\section{Triplet correlations from the pressure derivative of the pair function}

The isothermal pressure derivative of the pair distribution function fixes an integral over the triplet distribution function. This appendix derives the relation in the grand canonical ensemble and transforms it to reciprocal space. It then obtains the equivalent statement for the triplet direct correlation function and the condition that the Kirkwood superposition approximation must meet. The last two subsections apply these results to a uniform fluid.

\subsection{Premises and conventions}

Consider a classical fluid of identical particles in a volume $V$, at temperature $T$ and chemical potential $\mu$, with $\beta=1/(kT)$. The potential energy $U_N(\mathbf r_1,\dots,\mathbf r_N)$ is independent of $\mu$ and need not be a sum of pair terms. The statistical weight of a configuration of $N$ particles is
\begin{equation}
 W_N=\frac{e^{\beta\mu N}}{N!\,\Lambda^{3N}}\,e^{-\beta U_N},
 \label{weight}
\end{equation}
where $\Lambda$ is the thermal wavelength, which depends on $T$ but not on $\mu$. The fluid is a single homogeneous and isotropic phase. Its correlations decay fast enough for the integrals below to converge, and the limit $V\to\infty$ may be interchanged with the derivatives and integrals.

The number density is $\rho=\langle N\rangle/V$. The pair and triplet densities count distinct particles:
\begin{align}
 \rho^2 g(r_{12})&=\Big\langle\sum_{i\ne j}\delta(\mathbf r_1-\mathbf R_i)\,\delta(\mathbf r_2-\mathbf R_j)\Big\rangle,\label{defg}\\
 \rho^3 g_3(\mathbf r_1,\mathbf r_2,\mathbf r_3)&=\Big\langle\sum_{i\ne j\ne k\ne i}\delta(\mathbf r_1-\mathbf R_i)\,\delta(\mathbf r_2-\mathbf R_j)\,\delta(\mathbf r_3-\mathbf R_k)\Big\rangle .\label{defg3}
\end{align}
Here $\mathbf R_i$ are the particle positions and $r_{12}=|\mathbf r_1-\mathbf r_2|$. With $h=g-1$ and the transform $\tilde f(Q)=\int f(r)\,e^{-i\mathbf Q\cdot\mathbf r}\,d^3r$, the structure factor is
\begin{equation}
 S(Q)=1+\rho\,\tilde h(Q),\qquad S_0=\lim_{Q\to0}S(Q).
 \label{defS}
\end{equation}
All derivatives with respect to $\mu$, $p$ or $\rho$ are taken at fixed $T$, and at fixed $r$ or fixed $Q$.

\subsection{Response to the chemical potential}

Let $A$ be a function of the particle number and positions that does not contain $\mu$. Its average is the sum of $A\,W_N$ over all states, divided by the sum of $W_N$. Differentiating $W_N$ with respect to $\mu$ multiplies it by $\beta N$, so the quotient rule gives
\begin{equation}
 kT\,\frac{\partial\langle A\rangle}{\partial\mu}=\langle AN\rangle-\langle A\rangle\langle N\rangle .
 \label{fluct}
\end{equation}

First take $A=N$. Integrating Eq.~(\ref{defg}) over both positions gives $\langle N^2\rangle-\langle N\rangle=V\rho^2\int g\,d^3r$. Since $\langle N\rangle^2=V\rho^2\int d^3r$,
\begin{equation}
 \langle N^2\rangle-\langle N\rangle^2=V\rho\Big[1+\rho\int h\,d^3r\Big]=\langle N\rangle S_0 .
\end{equation}
Equation~(\ref{fluct}), divided by $V$, then reads $kT\,\partial\rho/\partial\mu=\rho S_0$. At fixed temperature the Gibbs--Duhem relation is $dp=\rho\,d\mu$, so that
\begin{equation}
 \frac{\partial}{\partial\mu}=\rho\,\frac{\partial}{\partial p},\qquad
 kT\,\frac{\partial\rho}{\partial p}=S_0,\qquad
 \chi_T=\frac1\rho\frac{\partial\rho}{\partial p}=\frac{S_0}{\rho kT}.
 \label{comp}
\end{equation}

Next take for $A$ the double sum in Eq.~(\ref{defg}). The particle number can be written as
\begin{equation}
 N=\int d^3r_3\sum_k\delta(\mathbf r_3-\mathbf R_k).
\end{equation}
In the product $AN$ the index $k$ equals $i$, equals $j$, or differs from both. Each of the first two cases reproduces $A$ once, and the third gives the triple sum of Eq.~(\ref{defg3}). Therefore
\begin{equation}
 \langle AN\rangle=2\rho^2g(r_{12})+\rho^3\int g_3\,d^3r_3 .
\end{equation}
The subtracted product is $\langle A\rangle\langle N\rangle=\rho^3\int g(r_{12})\,d^3r_3$. Combining the two under one integral sign gives
\begin{equation}
 kT\,\frac{\partial(\rho^2g)}{\partial\mu}=2\rho^2g+\rho^3\int\big[g_3-g(r_{12})\big]d^3r_3 .
 \label{mu2}
\end{equation}

\subsection{The pressure derivative}

Replacing $\partial/\partial\mu$ by $\rho\,\partial/\partial p$ in Eq.~(\ref{mu2}) and dividing by $\rho^2$ yields the central result:
\begin{equation}
 \frac{kT}{\rho}\,\frac{\partial\big[\rho^2g(r_{12})\big]}{\partial p}
 =2g(r_{12})+\rho\int\big[g_3(\mathbf r_1,\mathbf r_2,\mathbf r_3)-g(r_{12})\big]d^3r_3 .
 \label{main}
\end{equation}

Hard rods of length $a$ on a line check every term. The derivation is unchanged when volume integrals become line integrals. The equation of state is $p=kT\rho/(1-\rho a)$, so Eq.~(\ref{comp}) gives $S_0=(1-\rho a)^2$. The spacings of neighbouring rods are independent and exponentially distributed beyond $a$, which gives, for $a<r<2a$,
\begin{equation}
 g(r)=\frac{1}{1-\rho a}\exp\!\Big[-\frac{\rho(r-a)}{1-\rho a}\Big].
\end{equation}
No third rod fits between two rods at such a separation, so this interval contributes $-\rho r g$ to the last term of Eq.~(\ref{main}). A third rod outside the pair has $g_3=g(r)\,g(r')$, where $r'$ is its distance from the nearer rod. Each side then contributes $\rho g\int_0^\infty h\,dr'=g(S_0-1)/2$. The right-hand side is therefore $g\,(1+S_0-\rho r)$. The left-hand side is
\begin{equation}
 \frac{S_0}{\rho}\frac{\partial(\rho^2g)}{\partial\rho}
 =g\big[2S_0+\rho a(1-\rho a)-\rho(r-a)\big]=g\,(1+S_0-\rho r),
\end{equation}
in agreement.

\subsection{Reciprocal space}

Denote the triplet integral by
\begin{equation}
 \mathcal T(r_{12})=\rho\int\big[g_3-g(r_{12})\big]d^3r_3 .
\end{equation}
By Eq.~(\ref{comp}), $(kT/\rho)\,\partial/\partial p=(S_0/\rho)\,\partial/\partial\rho$. Expanding the derivative of $\rho^2g$ in Eq.~(\ref{main}) gives
\begin{equation}
 \mathcal T(r)=2(S_0-1)\,g(r)+S_0\,\rho\,\frac{\partial g(r)}{\partial\rho}.
 \label{Tr}
\end{equation}
As $r\to\infty$, $g\to1$ and $\partial g/\partial\rho\to0$, so $\mathcal T\to2(S_0-1)$. Subtracting this constant leaves an integrable function, whose transform is called $\tau(Q)$:
\begin{equation}
 \tau(Q)=\int\big[\mathcal T(r)-2(S_0-1)\big]e^{-i\mathbf Q\cdot\mathbf r}\,d^3r .
\end{equation}
From $\tilde h=(S-1)/\rho$ it follows that $\rho^2\,\partial\tilde h/\partial\rho=\rho\,\partial S/\partial\rho-(S-1)$. Transforming Eq.~(\ref{Tr}) and multiplying by $\rho$ therefore gives
\begin{equation}
 \rho\,\tau(Q)=2(S_0-1)(S-1)+S_0\Big[\rho\frac{\partial S}{\partial\rho}-(S-1)\Big].
 \label{TQ}
\end{equation}
The derivative on the right follows from scattering data at several pressures through
\begin{equation}
 \rho\,\frac{\partial S}{\partial\rho}=\frac{1}{\chi_T}\frac{\partial S}{\partial p}.
 \label{exp}
\end{equation}

\subsection{The triplet direct correlation function}

The direct correlation function $c$ is defined by the Ornstein--Zernike relation, which in reciprocal space is
\begin{equation}
 S(Q)=\frac{1}{1-\rho\,\tilde c(Q)}\quad\Longleftrightarrow\quad
 \tilde c=\frac1\rho-\frac{1}{\rho S}.
 \label{OZ}
\end{equation}
In an inhomogeneous fluid $c$ is a functional of the density profile, and the triplet function is its functional derivative, $c_3(\mathbf r_1,\mathbf r_2,\mathbf r_3)=\delta c(\mathbf r_1,\mathbf r_2)/\delta\rho(\mathbf r_3)$. For a uniform change $d\rho$ of the profile this definition gives $dc(r_{12})=d\rho\int c_3\,d^3r_3$. The transform, with no factor of density included, is
\begin{equation}
 \tilde c_3(\mathbf Q,-\mathbf Q,0)=\int\!\!\int c_3\,e^{-i\mathbf Q\cdot\mathbf r_{12}}\,d^3r_{12}\,d^3r_3=\frac{\partial\tilde c(Q)}{\partial\rho}.
 \label{c3}
\end{equation}
Differentiating Eq.~(\ref{OZ}) and multiplying by $\rho^2$ expresses this through the structure factor:
\begin{equation}
 \rho^2\tilde c_3(\mathbf Q,-\mathbf Q,0)=-1+\frac{1}{S^2}\Big[S+\rho\frac{\partial S}{\partial\rho}\Big].
 \label{c3S}
\end{equation}
Equations~(\ref{TQ}) and (\ref{c3S}) are both linear in $\partial S/\partial\rho$, with nonzero coefficients when $S_0>0$ and $S$ is finite. Given $\rho$ and $S(Q)$, the triplet integral and $\tilde c_3(\mathbf Q,-\mathbf Q,0)$ thus determine each other. In this sense Eq.~(\ref{c3}) is equivalent to Eq.~(\ref{main}).

\subsection{Condition on the superposition approximation}

The Kirkwood approximation sets $g_3=g(r_{12})\,g(r_{13})\,g(r_{23})$. Writing $g(r_{13})\,g(r_{23})-1=h(r_{13})+h(r_{23})+h(r_{13})\,h(r_{23})$ and using $\rho\int h\,d^3r=S_0-1$, one finds
\begin{equation}
 \mathcal T_{\mathrm K}(r)=g(r)\big[2(S_0-1)+\rho\,(h*h)(r)\big],
 \label{TK}
\end{equation}
where $(h*h)(r_{12})=\int h(r_{13})\,h(r_{23})\,d^3r_3$. Equating this to Eq.~(\ref{Tr}) cancels the terms in $2(S_0-1)g$ and leaves
\begin{equation}
 S_0\,\frac{\partial g}{\partial\rho}=g\,(h*h).
 \label{Kr}
\end{equation}
To reach reciprocal space, write $g=1+h$. The transform of $h*h$ is $\tilde h^2$, and that of $h\,(h*h)$ is the convolution of $\tilde h$ with $\tilde h^2$, divided by $(2\pi)^3$. Multiplying Eq.~(\ref{Kr}) by $\rho^2$ and transforming gives
\begin{equation}
 S_0\,\rho\Big(\frac{\partial S}{\partial\rho}\Big)_{\!\mathrm K}=S_0(S-1)+(S-1)^2
 +\frac1\rho\int\frac{d^3k}{(2\pi)^3}\,\big[S(|\mathbf Q-\mathbf k|)-1\big]\big[S(k)-1\big]^2 .
 \label{KQ}
\end{equation}
The right-hand side requires $S$ at one density. Comparing the result with Eq.~(\ref{exp}) tests the approximation. At $Q\to0$ the angular integral is elementary, and
\begin{equation}
 \rho\Big(\frac{\partial S_0}{\partial\rho}\Big)_{\!\mathrm K}=\frac{(1-S_0)(1-2S_0)+J}{S_0},\qquad
 J=\frac{1}{2\pi^2\rho}\int_0^\infty k^2\big[S(k)-1\big]^3dk .
 \label{K0}
\end{equation}

\subsection{The uniform fluid model}

The uniform fluid model assumes that, along an isotherm, $S$ depends on $Q$ and $\rho$ through the product $Q\rho^{-1/3}$. The chain rule and Eq.~(\ref{exp}) then give
\begin{equation}
 \rho\frac{\partial S}{\partial\rho}=-\frac Q3\frac{\partial S}{\partial Q},\qquad
 \frac{\partial S}{\partial p}=-\frac{\chi_TQ}{3}\frac{\partial S}{\partial Q}.
 \label{UF}
\end{equation}
In the inverse transform $h(r)=\rho^{-1}\int(S-1)\,e^{i\mathbf Q\cdot\mathbf r}\,d^3Q/(2\pi)^3$, the substitution $\mathbf Q=\rho^{1/3}\mathbf q$ removes the prefactor. Hence $g$ depends on $r\rho^{1/3}$, and $\rho\,\partial g/\partial\rho=(r/3)\,\partial g/\partial r$. Equations~(\ref{Tr}) and (\ref{c3S}) become
\begin{align}
 \mathcal T(r)&=2(S_0-1)\,g+\frac{S_0\,r}{3}\frac{\partial g}{\partial r},\\
 \rho^2\tilde c_3(\mathbf Q,-\mathbf Q,0)&=\frac1S-1-\frac{Q}{3S^2}\frac{\partial S}{\partial Q}.
 \label{c3UF}
\end{align}
For $S$ smooth at $Q=0$, Eq.~(\ref{UF}) gives $\partial S_0/\partial\rho=0$. By Eq.~(\ref{K0}), superposition is compatible with this if $J=-(1-S_0)(1-2S_0)$.

\subsection{Numerical illustration: a model metal melt}

Take a model melt of the wiring metal copper, treated as a uniform fluid with an assumed density $\rho=$ 0.075 \AA$^{-3}$ and an assumed temperature of 1400 K. Its structure factor is assumed to be the Percus--Yevick function of hard spheres at an assumed packing fraction $\eta=$ 0.45. Holding $\eta$ fixed makes the effective diameter $\sigma=(6\eta/\pi\rho)^{1/3}$ scale as $\rho^{-1/3}$, as the uniform fluid model requires. The results below belong to this model.

The Percus--Yevick solution is $c(r)=-\big[\lambda_1+6\eta\lambda_2s+\tfrac12\eta\lambda_1s^3\big]$ for $s=r/\sigma<1$ and zero outside, with
\begin{equation}
 \lambda_1=\frac{(1+2\eta)^2}{(1-\eta)^4},\qquad \lambda_2=-\frac{(1+\eta/2)^2}{(1-\eta)^4}.
\end{equation}
Since $4\pi\rho\sigma^3=24\eta$, Eq.~(\ref{OZ}) gives, with $x=Q\sigma$,
\begin{equation}
 \frac1S=1+24\eta\big[\lambda_1A_1+6\eta\lambda_2A_2+\tfrac12\eta\lambda_1A_3\big],
\end{equation}
where the radial integrals $x^{-1}\int_0^1s^n\sin(xs)\,ds$ for $n=1,2,4$ are
\begin{align}
 A_1&=\frac{\sin x-x\cos x}{x^3},\qquad
 A_2=\frac{2x\sin x-(x^2-2)\cos x-2}{x^4},\\
 A_3&=\frac{(4x^3-24x)\sin x-(x^4-12x^2+24)\cos x+24}{x^6}.
\end{align}
At $x\to0$ the expression reduces to $S_0=1/\lambda_1$.

The parameters give $\sigma=$ 2.25 \AA, $S_0=$ 0.0253 and, from Eq.~(\ref{comp}), $\chi_T=$ 0.0175 GPa$^{-1}$. At $Q=$ 2.8 \AA$^{-1}$ the structure factor is $S=$ 1.66, with $Q\,\partial S/\partial Q=$ 15.3. The slope is positive, so compression lowers $S$ at this fixed $Q$. Equation~(\ref{UF}) gives $\partial S/\partial p=$ −0.0890 GPa$^{-1}$, and Eq.~(\ref{c3UF}) gives $\rho^2\tilde c_3(\mathbf Q,-\mathbf Q,0)=$ −2.25.

For the superposition test, inserting $\rho\sigma^3=6\eta/\pi$ in Eq.~(\ref{K0}) gives
\begin{equation}
 J=\frac{1}{12\pi\eta}\int_0^\infty x^2(S-1)^3\,dx .
\end{equation}
Integration from $x=$ 0.1 to $x=$ 60 yields $J=$ 3.66. Halving the lower limit and doubling the upper one changes this by less than one part in a thousand. Compatibility with the uniform fluid would require $J=$ −0.925, which has the opposite sign. Superposition instead predicts $\rho\,\partial S_0/\partial\rho=$ 181, or $\partial S_0/\partial p=$ 3.16 GPa$^{-1}$, where the uniform fluid gives zero. For this structure factor, Kirkwood superposition and uniform fluid scaling therefore cannot both hold.

Does this conflict at $Q\to0$ depend on the packing fraction? The figure shows $J$ from the Percus--Yevick structure factor, integrated from $x=$ 0.1 to $x=$ 60, and the value $-(1-S_0)(1-2S_0)$ that compatibility requires, both as functions of $\eta$. At the dilute end $J$ lies slightly below the required value and at $\eta=$ 0.45 far above it, so the condition can be met at a packing fraction in between, but it fails badly in the dense melt.

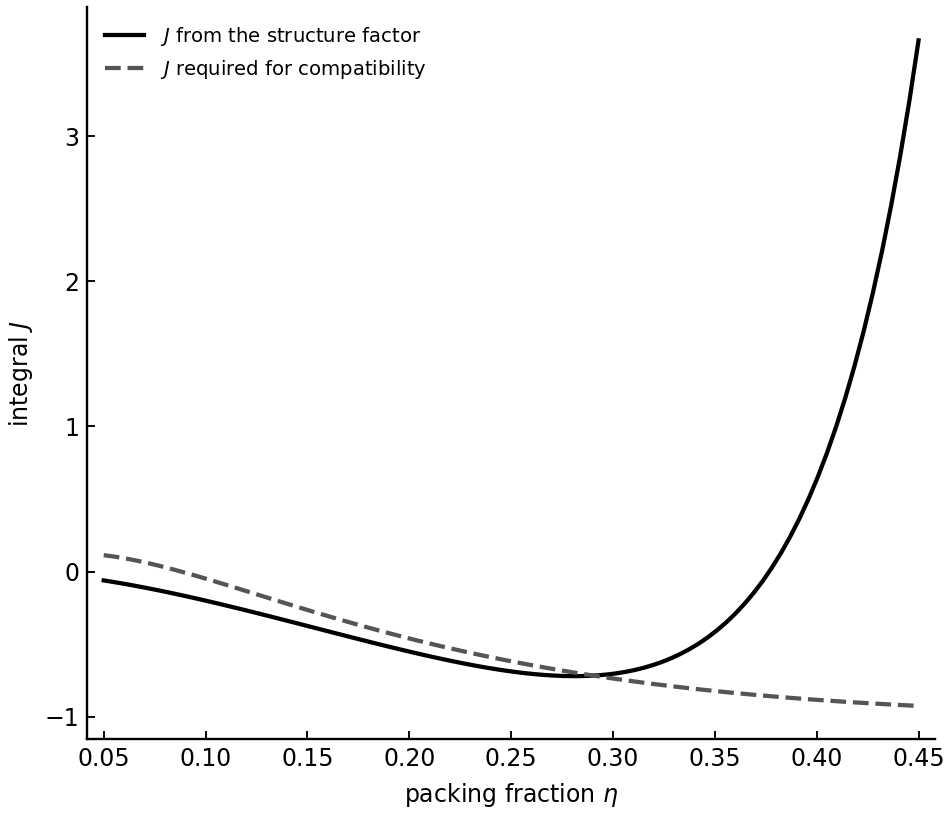

